The ordering-wave map of the fcc lattice beyond second neighbours

The ordering-wave map of the fcc lattice tells which concentration wave has the lowest energy for given pair interactions. Its two-shell form rests on the assumption that the interactions end at second neighbours. We derive the map, mark the step that needs this assumption, restore the third neighbour shell, and evaluate the change for a model of Ni₄Mo with short-range order at (1, ½, 0). At each line marked "Predict", write down an answer before reading on.

1. Model and conventions

The sites of a rigid fcc lattice with cube edge a are R = (a/2)(m₁, m₂, m₃), where the three integers have an even sum. The first four neighbour shells consist of the triples (1, 1, 0), (2, 0, 0), (2, 1, 1) and (2, 2, 0), with all permutations and signs. They contain 12, 6, 24 and 12 sites.

Each of the N sites holds Ni (nᵢ = 0) or Mo (nᵢ = 1), and the Mo fraction c is fixed. The energy is a sum of pair energies V that depend on the two species and on the shell. Apart from a constant it is

E = ½ Σ W(Rᵢ − Rⱼ) nᵢnⱼ, with W = V(Ni,Ni) + V(Mo,Mo) − V(Ni,Mo) − V(Mo,Ni),

summed over all i and all j ≠ i. A positive W favours unlike pairs. Its value in the nth shell is Wₙ, and we take W₁ > 0 throughout.

A wave vector k = (2π/a)(h₁, h₂, h₃) is named by its triple (h₁, h₂, h₃). The Fourier transform of the interaction is

W(k) = Σ W(R) cos π(m₁h₁ + m₂h₂ + m₃h₃), (1)

summed over R ≠ 0.

We connect W(k) with short-range order through mean-field theory. Replace nᵢ by its average cᵢ in E, and add kBT Σ [cᵢ ln cᵢ + (1 − cᵢ) ln(1 − cᵢ)], where kB is the Boltzmann constant and T the temperature. Put cᵢ = c + Σ η(k) exp(ik·Rᵢ), summed over the nonzero k of one Brillouin zone. To second order in the amplitudes the free energy rises by

ΔF = (N/2) Σ [W(k) + kBT/(c(1 − c))] |η(k)|².

Predict: which wave fluctuates most strongly in the disordered state?

It is the wave with the smallest bracket, hence with the lowest W(k). Equipartition gives the mean of |η(k)|² as kBT divided by N times the bracket. Dividing by the random-alloy value c(1 − c)/N gives the short-range-order intensity

I(k) = 1/[1 + c(1 − c)W(k)/(kBT)]. (2)

This holds above the instability temperature T₀ = −c(1 − c)W(min)/kB, at which the intensity diverges at the minimum of W(k). Mapping the ordering wave therefore means locating that minimum.

2. What symmetry fixes

W(k) is unchanged by the operations of the cubic point group. It is also unchanged by adding a reciprocal lattice vector, which is a triple of integers that are all even or all odd. If a point operation carries k into itself up to such a vector, it must leave the gradient of W at k unchanged.

Predict: what follows for the gradient at (0, 0, 0), (1, 0, 0), (½, ½, ½) and (1, ½, 0)?

At the first three points 2k is a reciprocal lattice vector. Inversion then carries k into an equivalent point while reversing the gradient, so the gradient vanishes.

At (1, ½, 0), the mirrors h₁ → −h₁ and h₃ → −h₃ remove the first and third components of the gradient. The rotation (h₁, h₂, h₃) → (h₃, −h₂, h₁) sends the point to (0, −½, 1), which differs from it by the reciprocal lattice vector (1, 1, −1). This rotation reverses the second component, so that vanishes too.

W(k) is thus stationary at these four special points, the Lifshitz points, for any number of shells. Whether one of them is the lowest point of the zone is a separate question.

3. The two-shell map

Now assume Wₙ = 0 for n ≥ 3. Define

x = cos πh₁, y = cos πh₂, z = cos πh₃.

These range independently from −1 to 1, so a search over k is a search over a cube. We need the symmetric combinations

s = x + y + z, p = xy + yz + zx, r = xyz,

together with u = 1 + p and Q = x² + y² + z² = s² − 2p. Summing the cosines in (1) over signs and permutations gives

first shell: 4p,
second shell: 2(cos 2πh₁ + cos 2πh₂ + cos 2πh₃) = 4Q − 6. (3)

Two products are non-negative everywhere in the cube:

(1 + x)(1 + y)(1 + z) = u + (s + r),
(1 − x)(1 − y)(1 − z) = u − (s + r).

It follows that

u ≥ |s + r|, (4)

and in particular p ≥ −1. The value u = 0 requires both products to vanish, so that one cosine is −1 and another is +1. This is the line (1, q, 0) with arbitrary q, or one of its symmetry equivalents.

From (3), the transform can be written in three equivalent ways:

W(k) = 4W₁p + 4W₂Q − 6W₂
     = 4W₂s² + (4W₁ − 8W₂)p − 6W₂
     = 2W₁s² + (4W₂ − 2W₁)Q − 6W₂. (5)

Predict: for each of the ranges W₂ < 0, 0 < W₂ < W₁/2 and W₂ > W₁/2, which form can be minimised term by term?

For W₂ < 0, use the first form. It asks for p = −1 and Q = 3, and both are reached at the corners of the cube with mixed signs. These correspond to (1, 0, 0) and its equivalents.

For 0 < W₂ < W₁/2, use the second form. It asks for s = 0 and p = −1. Two of the cosines are then −1 and +1, and the third is 0. The minimum is at (1, ½, 0).

For W₂ > W₁/2, use the third form. It asks for x = y = z = 0, which is (½, ½, ½).

The two boundaries are degenerate. At W₂ = 0 the whole line (1, q, 0) has the minimum value −4W₁. At W₂ = W₁/2 the transform is 2W₁s² − 3W₁, and the whole surface s = 0 is minimal.

Predict: which of the steps so far needed the interactions to end at second neighbours?

The intensity (2) and the symmetry argument did not. The assumption entered when the sum (1) was cut down to the two contributions (3). As a result, r is absent from (5), and each form is a sum of two terms that can be minimised at the same point. That property placed the minimum at a special point and fixed the boundaries at 0 and W₁/2. Both conclusions have to be examined again when the assumption is dropped.

4. Restoring the third shell

Keep W₃, and let the shells beyond it vanish. The eight vectors (±2, ±1, ±1) contribute 8 cos 2πh₁ cos πh₂ cos πh₃ = 8(2x² − 1)yz to the sum of cosines. Adding the two cyclic permutations gives

third shell: 8[2xyz(x + y + z) − (xy + yz + zx)] = 16rs − 8p. (6)

The transform becomes

W(k) = 4W₂s² + Ap + 16W₃rs − 6W₂, with A = 4W₁ − 8W₂ − 8W₃. (7)

The third shell has changed the coefficient of p and has added a term that couples s to r.

Predict: does W₃ displace the stationary point (1, ½, 0), change the value of W there, or both?

By section 2 it cannot displace it. The values do change. At (0, 0, 0), (1, 0, 0), (1, ½, 0) and (½, ½, ½) the triple (s, p, r) equals (3, 3, 1), (1, −1, −1), (0, −1, 0) and (0, 0, 0) respectively, so

W(0, 0, 0) = 12W₁ + 6W₂ + 24W₃,
W(1, 0, 0) = −4W₁ + 6W₂ − 8W₃,
W(1, ½, 0) = −4W₁ + 2W₂ + 8W₃,
W(½, ½, ½) = −6W₂.

Measure energies from the point of interest by defining D(k) = W(k) − W(1, ½, 0). Then

D = 4W₂s² + Au + 16W₃rs. (8)

At (½, ½, ½) this equals A. At (1, 0, 0) it equals

B = 4W₂ − 16W₃.

The point (1, ½, 0) lies below both rivals when the two gaps A and B are positive, that is, when

4W₃ < W₂ < W₁/2 − W₃. (9)

This is the first correction to the window 0 < W₂ < W₁/2. A positive W₃ raises the lower edge by 4W₃ and lowers the upper edge by W₃, so the width shrinks by 5W₃. So far (9) is a necessary condition, because we have compared stationary points and have not searched the rest of the zone.

5. The lower edge

Predict: in the two-shell model the line (1, q, 0) was flat at W₂ = 0. Does a flat line survive when W₃ ≠ 0?

On this line x = −1 and z = 1, so s = y, r = −y and u = 0. Equation (8) gives

D(1, q, 0) = B cos² πq. (10)

At W₂ = 0 the third shell removes the degeneracy: positive W₃ favours (1, 0, 0) and negative W₃ favours (1, ½, 0). The flat line reappears at W₂ = 4W₃, where its energy is −4W₁ + 16W₃.

To search the whole zone, rewrite (8) as

D = Bs² + Au + 16W₃ s(s + r). (11)

Take W₃ ≥ 0. For the product s(s + r) to be negative, r must have the opposite sign to s and the larger magnitude, so that |s| < |r| ≤ 1. Together with (4), this gives s(s + r) ≥ −u throughout the cube. Hence

D ≥ Bs² + (A − 16W₃)u. (12)

If B > 0 and A > 16W₃, then D is positive except where s = u = 0. Under these two conditions (1, ½, 0) is the global minimum. For W₃ < 0, the bound |s| ≤ 3 gives s(s + r) ≤ 3u, and the same argument holds with A − 48|W₃| as the bracket in (12).

Return to W₃ ≥ 0 and cross to B < 0. Since Q ≤ 3, we have s² − 1 = Q + 2p − 1 ≤ 2u, and (12) gives

D − B ≥ (A − 16W₃ + 2B)u.

While this bracket is positive, no point off the lines u = 0 lies as low as (1, 0, 0). On those lines (10) selects (1, 0, 0) itself.

At the edge W₂ = 4W₃, both brackets equal 4W₁ − 56W₃. For 0 ≤ W₃ < W₁/14, therefore, the minimum passes directly from (1, ½, 0) to (1, 0, 0) at W₂ = 4W₃, and this edge has no terms of higher order in W₃.

6. The upper edge

At the upper edge of (9) the gap A vanishes, so the condition A > 16W₃ cannot be met with positive W₃.

Predict: at A = 0 the points (1, ½, 0) and (½, ½, ½) are tied. Are they the lowest points of the zone?

For W₃ ≠ 0 they are not. With A = 0, equation (8) reads D = 4W₂s² + 16W₃rs. It still vanishes on the whole surface s = 0, but its second term is linear in s. Wherever r ≠ 0 on that surface, a small step to one side makes D negative. The field of (1, ½, 0) must end before A reaches zero.

To find where, treat W₃/W₁ as small and take A to be of order W₃²/W₁, so that W₂ = W₁/2 to leading order. Because r and u are bounded, a negative D requires s to be at most of order W₃/W₁. Every term of (8) is then of second order, and r and u may be given their values on the surface s = 0 with an error of third order. Minimising over s gives s = −2W₃r/W₂ and

D = Au − 16W₃²r²/W₂. (13)

Predict: at which point of the surface does (13) first turn negative as A decreases?

On s = 0, two of the cosines share a sign, and their magnitudes add up to that of the third, which is at most 1. Their product is at most ¼, so |r| ≤ ¼. Inequality (4) gives u ≥ |r|. For A ≥ 0, equation (13) therefore obeys

D ≥ |r|(A − 4W₃²/W₂).

Both bounds are reached at (x, y, z) = (−1, ½, ½), where u = |r| = ¼. So D first turns negative there, at A = 4W₃²/W₂, which is 8W₃²/W₁ to leading order. Inserting the definition of A gives the upper edge:

W₂ = W₁/2 − W₃ − W₃²/W₁ + terms of third order. (14)

The wave that takes over lies near (1, ⅓, ⅓). Its cosines are x = −1 and y = z = (1 + s)/2, with s = W₃/W₁ to leading order, so its position varies continuously with W₃. It is not a Lifshitz point, and (½, ½, ½) lies above it because A is still positive.

The first-order edge in (9) is thus confirmed. At second order, the two-shell conclusion that some special point attains the minimum is lost.

7. The size of the correction in a model of Ni₄Mo

The composition Ni₄Mo fixes c = 1/5. Take the assumed energies W₁ = 100 meV, W₂ = 25 meV and W₃ = 3 meV, and a temperature of 1000 K. The energies are chosen to put the short-range-order peak at (1, ½, 0), and every number below belongs to this model, not to the real alloy.

First check the position of the peak. With the third shell, B = 52 meV and A − 16W₃ = 128 meV. Both are positive, so by (12) the global minimum of W(k) is at (1, ½, 0), as it is with two shells. The correction to the peak position is zero.

The window around the model does move. Since W₃ < W₁/14, section 5 applies, and the lower edge rises from W₂ = 0 to 12 meV. The upper edge falls from 50 meV to 47 meV at first order, and the second-order term of (14) lowers it by a further 0.090 meV. To first order the window loses 30% of its width.

Predict: W₃ is 3.0% of W₁. Which changes by the larger fraction, the depth of the minimum or the gap B to (1, 0, 0)?

The gap does. The depth 4W₁ − 2W₂ is reduced by the fraction

8W₃/(4W₁ − 2W₂) = 6.9%,

and T₀ falls by the same fraction. The gap is reduced by the fraction

16W₃/(4W₂) = 48%.

The reason is that the first shell contributes the same −4W₁ all along the line (1, q, 0) and cancels from B. For the choice between (1, ½, 0) and (1, 0, 0), the measure of the correction is therefore 4W₃/W₂, which does not contain W₁.

Predict: how does the smaller gap alter the shape of the intensity peak?

Put (h₁, h₂, h₃) = (1 + δ₁, ½ + δ₂, δ₃). To second order,

x = −1 + π²δ₁²/2, y = −πδ₂, z = 1 − π²δ₃²/2.

Then u = π²(δ₁² + δ₃²)/2 and s² = π²δ₂², while s(s + r) is of third order. Equation (11) becomes

D = (π²/2)A(δ₁² + δ₃²) + π²Bδ₂². (15)

By (2), surfaces of constant intensity are surfaces of constant D. Close to the peak they are ellipsoids, whose axis along the line (1, q, 0) and axis across it have the ratio

ρ = √(A/(2B)).

This ratio is independent of temperature and composition. In the model the third shell reduces B by a larger fraction than A, so it stretches the peak towards (1, 0, 0).

The following list collects the results, with the two-shell value first and the three-shell value second. The intensities come from (2), which applies because the chosen temperature exceeds T₀ in both cases.

W(1, ½, 0): −350 meV → −326 meV
W(1, 0, 0): −250 meV → −274 meV
Gap A to (½, ½, ½): 200 meV → 176 meV
Gap B to (1, 0, 0): 100 meV → 52 meV
Instability temperature T₀: 650 K → 605 K
Intensity I(1, ½, 0): 2.86 → 2.53
Intensity I(1, 0, 0): 1.87 → 2.04
Axis ratio ρ: 1 → 1.30

The peak falls and the intensity at (1, 0, 0) rises, so their ratio drops from 1.53 to 1.24.

Predict: with W₁ and W₂ held fixed, how far can W₃ rise before the peak leaves (1, ½, 0)?

The gap B closes at W₃ = W₂/4 = 6.25 meV. There A − 16W₃ is still 50 meV, and it is larger for every smaller W₃. By (12) the peak stays at (1, ½, 0) up to this value. It then spreads into a uniform ridge along (1, q, 0), and just beyond this value it sits at (1, 0, 0). A third-shell energy of 6.25% of W₁ is enough to change the ordering wave of the model.

The plot below shows the intensity along the line (1, q, 0), from (2) and (10), for four values of W₃ at fixed W₁ = 100 meV, W₂ = 25 meV, c = 1/5 and T = 1000 K. As W₃ rises from zero, the peak at q = ½ falls and the intensity at the ends of the line rises, until the profile is flat at W₃ = 6.25 meV. Just beyond this value the maxima lie at q = 0 and q = 1, which are (1, 0, 0) and an equivalent point.

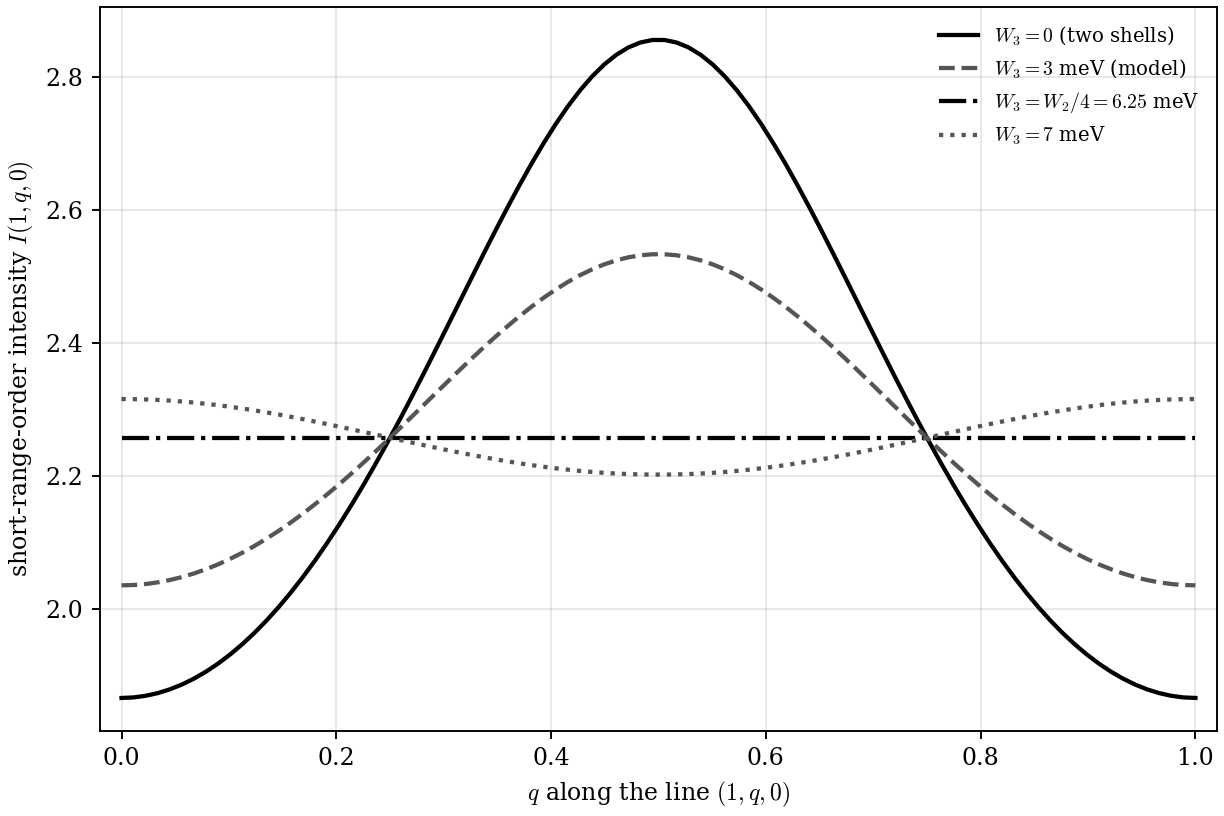

8. The range of the result

Predict: would a fourth-shell energy W₄ enter the gap B with a smaller weight than W₃ does?

The twelve vectors of type (2, 2, 0) contribute

4W₄(cos 2πh₁ cos 2πh₂ + cos 2πh₂ cos 2πh₃ + cos 2πh₃ cos 2πh₁)

to (1). This is 12W₄ at (1, 0, 0) and −4W₄ at (1, ½, 0), so

W(1, 0, 0) − W(1, ½, 0) = 4W₂ − 16W₃ + 16W₄.

The weight has the same magnitude and the opposite sign, and W₄ = W₃ would restore the two-shell gap. For the third shell to dominate the correction to this gap, |W₄| must be small compared with |W₃|.

The stationarity of the four Lifshitz points holds for pair interactions of any finite range on the rigid fcc lattice. The edges W₂ = 4W₃ and (14) hold when those interactions end at the third shell, the former for 0 ≤ W₃ < W₁/14 and the latter as an expansion in W₃/W₁. The values of T₀, the intensities and the peak shape rest in addition on the mean-field free energy, with the intensities and the shape taken at T > T₀.